Appendix: Charge in a thin undoped double-gate body, derived in two ways

Premises and conventions

A tall fin of thickness t lies between two equal gates that carry the same voltage Vg. The coordinate x runs across the fin, from −t/2 to t/2. The channel is long: the potential varies so slowly along it that its second derivative in that direction is omitted, and the electron quasi-Fermi potential V is constant across the thickness. The body holds no dopants, and the oxides and interfaces hold no charge. Holes are omitted, and the electrons follow Boltzmann statistics with a uniform intrinsic density ni.

The potential ψ is counted so that the electron density is

n = ni exp[(ψ − V)/φt], with φt = kT/q and q > 0.

Each oxide has the capacitance Cox per unit area of a side face. The work-function term Δφ is defined by the voltage drop across each oxide, which is Vg − Δφ − ψs, where ψs is the potential at the body surface. Q is the magnitude of the electron charge in the full thickness, per unit area of one side face.

Three dimensionless quantities serve both derivations:

w = Q/(2 Cox φt),
ζ = q² ni t/(2 Cox kT) = q ni t/(2 Cox φt),
z = ζ exp[(Vg − Δφ − V)/φt].

The Lambert function W(z) is, for z > 0, the positive solution w of w exp(w) = z. There is one such solution, because w exp(w) rises steadily from 0 to infinity on w > 0.

Result

When the potential drop inside the body is small against φt, the electron charge is

Q = 2 Cox (kT/q) W(z).

With the body permittivity εs, the parameter that bounds the relative error of the formula is

λ = Cox t/(4 εs).

In the limit λ → 0 the formula covers every gate voltage at which holes may be omitted. The second derivation proves this.

First derivation: minimum of the free energy

Let the fin exchange electrons with a reservoir of temperature T and quasi-Fermi potential V, while voltage sources hold the gates at Vg. At equilibrium across the fin, the grand potential of this arrangement is a minimum with respect to the electron number. The trial state is a uniform density, so that N = Q/q electrons per unit area fill the thickness t. All energies below are per unit area of a side face.

Step 1, the oxides. The gates share the countercharge equally, so each carries Q/2 and each oxide drops Q/(2 Cox). The two oxides together store

2 · (1/2) Cox [Q/(2 Cox)]² = Q²/(4 Cox).

Step 2, the sources. Bringing the charge Q to the gates takes the work Q(Vg − Δφ) from the gate sources, with the work-function term included. This work enters the grand potential with a minus sign.

Step 3, the electrons. A nondegenerate ideal gas of N electrons in the thickness t has the free energy

N kT [ln(N/(ni t)) − 1].

Here the energy zero is the Fermi level that gives n = ni at ψ = 0. The reservoir has the chemical potential −qV on this scale, so the term −(−qV)N = QV is added.

Step 4, the sum. With the field energy inside the body omitted, the grand potential is

Ω(Q) = Q²/(4 Cox) + φt Q [ln(Q/(q ni t)) − 1] − Q(Vg − Δφ − V).

Its derivatives are

dΩ/dQ = Q/(2 Cox) + φt ln[Q/(q ni t)] − (Vg − Δφ − V),
d²Ω/dQ² = 1/(2 Cox) + φt/Q.

The second derivative is positive. The first runs from minus infinity at Q → 0 to plus infinity at Q → ∞. Hence Ω has one stationary point, and it is the minimum.

Step 5, the solution. Setting dΩ/dQ = 0, dividing by φt and using Q/(q ni t) = w/ζ gives

w + ln w = ln ζ + (Vg − Δφ − V)/φt = ln z.

Exponentiation turns this into w exp(w) = z. Therefore w = W(z), and Q = 2 Cox φt W(z).

Step 6, the omitted energy. A uniform charge density produces a field of magnitude Q|x|/(εs t) in the body. Its energy is

2 ∫ (εs/2) [Q x/(εs t)]² dx = Q² t/(24 εs), with x from 0 to t/2.

Divided by the oxide energy Q²/(4 Cox), this is Cox t/(6 εs) = 2λ/3. The omission is thus justified in the limit λ → 0. If the term is kept, the minimum condition for the uniform trial state becomes

(1 + 2λ/3) w + ln w = ln z.

With w₀ = W(z), expansion at fixed z gives

w = w₀ − (2λ/3) w₀²/(1 + w₀) + terms of order λ².

A redistribution of the electrons at fixed N does not alter this first-order term. The ideal-gas free energy is stationary at uniform density, so a density change of order λ alters Ω in order λ².

Second derivation: Poisson equation in the body

This route does not impose a uniform density. It solves for the potential and then takes the limit of a thin body.

Step 1, the equation. Let u = (ψ − V)/φt and ℓ² = εs φt/(q ni). For electrons of charge −q, the Poisson equation is

d²u/dx² = exp(u)/ℓ².

Symmetry requires du/dx = 0 at x = 0, where u = u₀.

Step 2, the integration. Multiplication by du/dx and integration from the centre give

(du/dx)² = (2/ℓ²)[exp(u) − exp(u₀)].

For x > 0, put u = u₀ − 2 ln cos θ. Then du/dx = 2 tan θ dθ/dx, while the right-hand side becomes (2/ℓ²) exp(u₀) tan² θ. It follows that dθ/dx = exp(u₀/2)/(√2 ℓ), a constant. Let β be the value of θ at x = t/2. Then

θ = 2βx/t,
exp(u₀) = 8β²ℓ²/t²,
u(x) = ln(8β²ℓ²/t²) − 2 ln cos(2βx/t), with 0 < β < π/2.

Step 3, the charge. Gauss's law over the full thickness gives

Q = 2 εs (dψ/dx at x = t/2) = (8 εs φt/t) β tan β.

Division by 2 Cox φt yields β tan β = λw.

Step 4, the gate condition. Continuity of the displacement at the surface requires Cox(Vg − Δφ − ψs) = Q/2, or

(Vg − Δφ − V)/φt = us + w,

where us = u(t/2) and exp(us) = 8β²ℓ²/(t² cos² β). Inserted into the definition of z, this gives

z = ζ exp(us) exp(w) = [β²/(λ cos² β)] exp(w).

Since 1/λ = w/(β tan β), the bracket equals wβ/(sin β cos β). Therefore

w exp(w) · 2β/sin 2β = z.

Both w = β tan β/λ and 2β/sin 2β increase with β on the interval, so each z > 0 belongs to one β.

Step 5, the thin body. At fixed z, the last factor is at least 1, so w is at most W(z). Hence λw → 0 as λ → 0, and β → 0 with it. The factor 2β/sin 2β then tends to 1, and w exp(w) = z. This is again w = W(z). The potential drop from surface to centre, −2φt ln cos β, tends to zero in the same limit.

Step 6, a bound for all z. The factor can be written as

2β/sin 2β = β tan β + β cot β = λw + β cot β.

Because tan β > β, the term β cot β is below 1, and the factor lies between 1 and 1 + λw. Let w₀ = W(z) again. Taking logarithms,

(w₀ + ln w₀) − (w + ln w) = ln(2β/sin 2β) < ln(1 + λw).

The derivative of w + ln w with respect to ln w is 1 + w, which increases with w. Since w₀ > w, the left-hand side is at least (1 + w) ln(w₀/w). Hence

0 < ln(w₀/w) < ln(1 + λw)/(1 + w) < λ.

The bound λ does not depend on the gate voltage, so the relative error of the Lambert formula vanishes uniformly as λ → 0. For small β, ln(2β/sin 2β) = (2/3)λw to first order, which reproduces the correction found from the field energy.

What each route assumes

Both routes use the premises stated at the start: equal gates, no fixed charge, electrons alone, Boltzmann statistics and a constant V across the fin.

The free-energy route further assumes a uniform density and omits the field energy in the body. It rests on the minimum principle for the grand potential and needs no solution of the Poisson equation. Flatness is an input, and the energy ratio 2λ/3 compares the omitted field energy with the energy of the oxides.

The Poisson route assumes the local Boltzmann relation at each x and a uniform permittivity εs. It needs no minimum principle and no assumption about the shape of the density. Flatness follows from λ → 0 at fixed z, and the solution at finite λ supplies the bound on the error.

Limits of the charge law

Differentiation of w + ln w = ln z gives

dQ/dVg = 2 Cox w/(1 + w).

For z → 0, W(z)/z → 1 and Q approaches q ni t exp[(Vg − Δφ − V)/φt]. This charge is proportional to the thickness and independent of Cox. For z → ∞, the capacitance dQ/dVg approaches 2 Cox. It equals half that value at w = 1, where z = e and

Vg = Δφ + V + φt(1 − ln ζ).

Application to a silicon fin

Consider a fin with t = 8 nm and an oxide thickness of 3 nm at 300 K. The static dielectric constant of silicon is 11.7 (compiled value, Ioffe Institute, 300 K). The model assumes an oxide dielectric constant of 3.9, an intrinsic density ni of 10¹⁰ cm⁻³ and Δφ = 0 V. The quasi-Fermi potential is set to V = 0 V. The results below are those of this model.

The thermal voltage is φt = 25.9 mV, the capacitance per gate is Cox = 0.0115 F/m², and ζ = 2.15 × 10⁻⁸. The error parameter is λ = 0.222. The capacitance reaches half of its upper limit at Vg = 0.482 V according to the Lambert formula.

The table compares the electron number per area, Q/q, from the Lambert formula with that from the Poisson solution at finite λ. The excess is w₀/w − 1. The bound is the value of exp[ln(1 + λw)/(1 + w)] − 1. The drop is the potential difference between surface and centre.

Vg (V) | Lambert Q/q (cm⁻²) | Poisson Q/q (cm⁻²) | excess (%) | bound (%) | drop (mV)
0.3 | 8.75 × 10⁸ | 8.74 × 10⁸ | 0.035 | 0.052 | 0.014
0.4 | 3.79 × 10¹⁰ | 3.74 × 10¹⁰ | 1.4 | 2.0 | 0.58
0.6 | 1.54 × 10¹² | 1.40 × 10¹² | 10 | 14 | 19
0.8 | 4.05 × 10¹² | 3.70 × 10¹² | 9.3 | 11 | 42
1.0 | 6.73 × 10¹² | 6.23 × 10¹² | 8.0 | 9.1 | 59

At the highest gate voltage in the table the drop exceeds φt, so the body is no longer flat there. The excess of the Lambert charge nevertheless stays within the bound in every row.

The excess rises to a maximum and then falls slowly as the gate voltage increases. It is plotted for t = 8 nm, 4 nm and 2 nm, together with the bound for the thickest fin, at 300 K with an oxide thickness of 3 nm and Δφ = V = 0 V. A thinner fin has a smaller excess at every gate voltage shown.

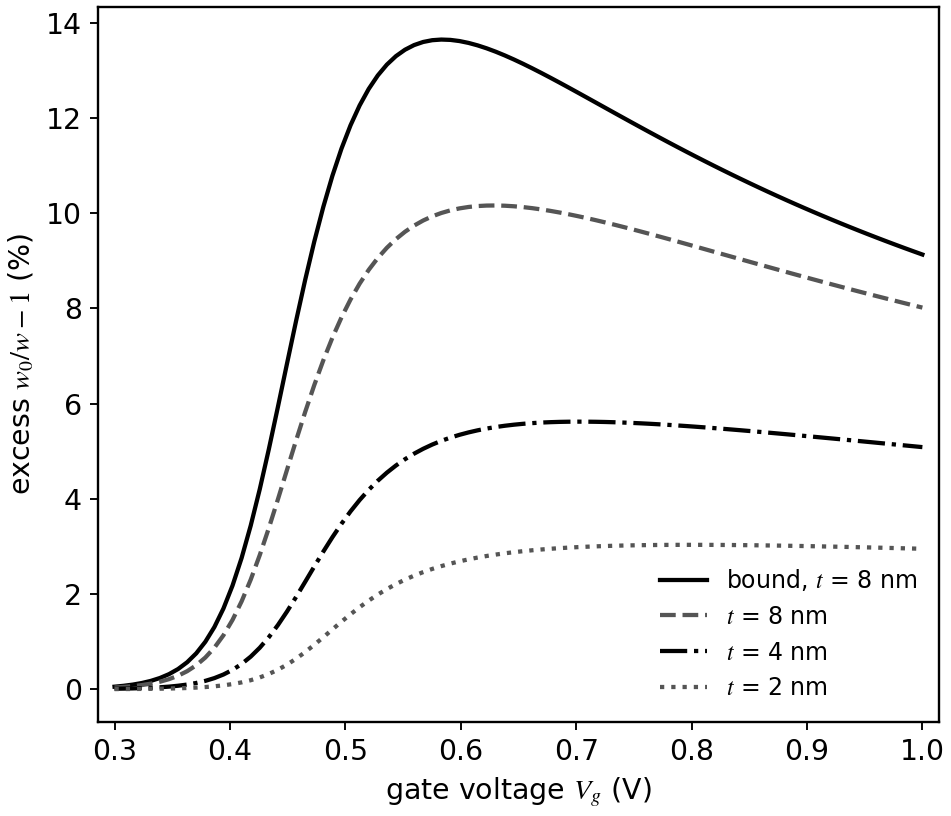

The omission of holes can be checked at the lowest gate voltage. If holes share the quasi-Fermi potential V, then pn = ni², and the flat body has p/n = (ζ/w₀)² = 8.4 × 10⁻¹¹. The ratio falls as the gate voltage rises, because w₀ increases.